PROBLEM 1. A methyl group sits on a growing GaAs surface. It can take up a surface hydrogen atom and leave as methane, or it can lose its hydrogen irreversibly and stay as carbon. The rates per methyl group are k_H θ_H and k_C, where θ_H is the fraction of surface sites that hold hydrogen. Both rates are constant in time, and there is no third exit. What is the probability P that the group ends as carbon?

Student: Why isn't the answer just "the faster reaction wins"?

Lecturer: Because each group draws its exit at random. Let's follow one group from its arrival at t = 0.

SOLUTION 1. The total exit rate is K = k_C + k_H θ_H, so the group is still a methyl group at time t with probability exp(−Kt). The probability that it dehydrogenates between t and t + dt is k_C exp(−Kt) dt. Summing over all times gives

P = ∫₀^∞ k_C exp(−Kt) dt = k_C/(k_C + k_H θ_H).

If methane formation is three times as fast as dehydrogenation, one group in four still ends as carbon.

PROBLEM 2. Gallium atoms join the crystal at a flux F per unit area. For each of them, m methyl groups reach the surface and stay there until they react. Each gallium atom brings one group V site, and every carbon atom left behind occupies such a site. Find [C]/N_V in steady growth, where [C] is the carbon density and N_V the density of group V sites.

Student: Shouldn't the growth rate appear in the answer? Faster growth brings more methyl groups.

Lecturer: It brings more group V sites too. Write the balance and see what cancels.

SOLUTION 2. Let n be the number of methyl groups per unit area. Then

dn/dt = mF − (k_C + k_H θ_H) n.

In steady growth dn/dt = 0, so n = mF/(k_C + k_H θ_H). Carbon is incorporated at the flux k_C n, and group V sites are created at the flux F. The ratio of the two is

[C]/N_V = m k_C/(k_C + k_H θ_H).

At given θ_H the flux F has cancelled. The result is mP, the number of methyl groups per site times the probability from Problem 1.

Student: Trimethylgallium carries three methyl groups. Put m = 3 and θ_H = 0, and you have three carbon atoms on every site.

Lecturer: Then a premise has been broken, since a site holds one atom. The formula needs mP ≤ 1, which rearranges to k_H θ_H ≥ (m − 1) k_C. For m ≤ 1 that is met at any hydrogen coverage. For m = 3, methane formation must be at least twice as fast as dehydrogenation.

PROBLEM 3. Define q = k_C/(k_H θ_H). Find [C] in the clean limit q → 0. Then let k_C and k_H follow Arrhenius laws with energies E_C and E_H and constant prefactors, and find the apparent energy E_app = −d ln[C]/dβ, with β = 1/(k_B T), at fixed θ_H, m and N_V.

SOLUTION 3. In terms of q the result reads [C] = m N_V q/(1 + q). For q → 0 it becomes

[C] → m N_V k_C/(k_H θ_H),

which varies as 1/θ_H. This limiting form exceeds the full one by the factor 1 + q, so its relative error is q.

For the energy, take the logarithm: ln[C] = ln(m N_V) + ln q − ln(1 + q). At fixed θ_H, d ln q/dβ = −(E_C − E_H). Hence

E_app = (E_C − E_H)/(1 + q),

which tends to E_C − E_H in the clean limit.

Student: An activation energy that is a difference? It could come out negative.

Lecturer: It could. If E_H > E_C, heating speeds up methane formation by the larger factor, and carbon falls with temperature. If E_C > E_H, carbon rises.

Student: But you held θ_H fixed. When I turn up the heater, nobody holds the hydrogen for me.

Lecturer: Then the hydrogen needs its own balance.

PROBLEM 4. For each gallium atom incorporated, h hydrogen atoms from the arsenic source settle on the surface, with h > m. Hydrogen desorbs at the rate k_L per atom, where k_L has the energy E_L and a constant prefactor. There are N_s surface sites per unit area. Find θ_H and the apparent energy in the clean limit, with F, h, m and N_s fixed.

Student: Methane formation uses up hydrogen as well. And a methyl group that turns into carbon gives three hydrogen atoms back.

Lecturer: Let those three join the surface hydrogen, and put both terms in.

SOLUTION 4. A fraction 1/(1 + q) of the methyl groups leaves as methane and takes one surface hydrogen atom each. The remaining fraction q/(1 + q) returns three each. In steady growth

hF − mF/(1 + q) + 3mF q/(1 + q) = N_s k_L θ_H.

Let k_C → 0 with the other rate constants fixed. Then q → 0 and

θ_H → (h − m) F/(N_s k_L).

Inserting this into the clean limit of Problem 3 gives

[C]/N_V → m N_s k_C k_L/[k_H (h − m) F].

The temperature enters through k_C k_L/k_H, so the apparent energy is now E_C − E_H + E_L. Heating drives hydrogen off the surface, and that adds E_L to the fixed-coverage value.

Student: And F is back in the formula.

Lecturer: Yes, through θ_H. At fixed h and m, doubling F doubles the hydrogen coverage and halves the carbon. That doesn't contradict Problem 2, where θ_H was given.

PROBLEM 5. GaAs is grown from trimethylgallium and tertiarybutylarsine at 580 °C. Treat it with a model in which carbon comes from the methyl groups of trimethylgallium alone and surface hydrogen is supplied by tertiarybutylarsine. The assumed parameters are:

m = 0.5 methyl groups per gallium atom
h = 20 hydrogen atoms per gallium atom
θ_H = 0.1 at 580 °C
E_C = 2.7 eV, E_H = 1.5 eV, E_L = 1.8 eV
equal prefactors for k_C and k_H
N_V = 2 × 10²² cm⁻³

(a) Find [C] at 580 °C.
(b) By what factor does [C] change on heating to 600 °C at fixed θ_H?
(c) By what factor does it change if θ_H follows the balance of Problem 4, with F, h, m and N_s fixed?
(d) By what factor does [C] change at 580 °C if h is doubled, with F and m fixed?

SOLUTION 5. (a) The temperature is 580 + 273.15 = 853.15 K, so k_B T = 0.0735 eV. With equal prefactors,

q = exp[−(E_C − E_H)/(k_B T)]/θ_H = 8.15 × 10⁻⁷.

This gives [C] = m N_V q/(1 + q) = 8.15 × 10¹⁵ cm⁻³. The clean-limit formula has the relative error q, so it may be used for the factors below.

(b) Between the two temperatures β changes by Δβ = −0.312 eV⁻¹. At fixed θ_H,

[C]₂/[C]₁ = exp[−(E_C − E_H) Δβ] = 1.45.

(c) The clean-limit coverage varies as 1/k_L, so it falls from 0.1 to θ_H exp(E_L Δβ) = 0.0571. The carbon ratio becomes

[C]₂/[C]₁ = exp[−(E_C − E_H + E_L) Δβ] = 2.55.

(d) From Problem 4, [C] varies as 1/(h − m), so the factor is (h − m)/(2h − m) = 0.494.

Student: So if I plot ln[C] against β and read off a slope, I don't get E_C − E_H?

Lecturer: Not in part (c). There the apparent energy is 3 eV, while E_C − E_H is 1.20 eV. To obtain the difference itself, you must compare temperatures at equal θ_H, which in this model means raising h − m in proportion to k_L at fixed F.

With θ_H held at 0.1, ln[C] falls less steeply with β than it does when θ_H follows the balance at fixed F, h, m and N_s. Both lines are drawn in the clean limit with the energies of Problem 5, relative to the density [C]₁ at 580 °C, where they cross. The slopes are −1.20 eV and −3 eV.

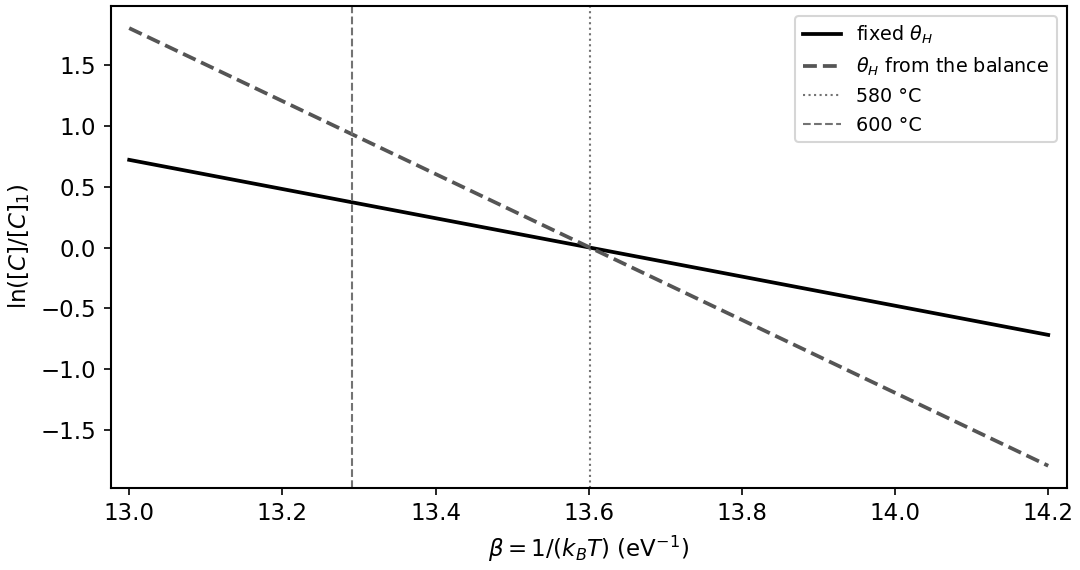

Student: And in (d), I doubled the hydrogen supply and the carbon fell by slightly more than half. Why not exactly half?

Lecturer: In the clean limit, methane formation takes m hydrogen atoms per gallium atom before and after the change. The part left to maintain the coverage rises from h − m to 2h − m, which is more than double. So the coverage more than doubles, and the carbon drops below half.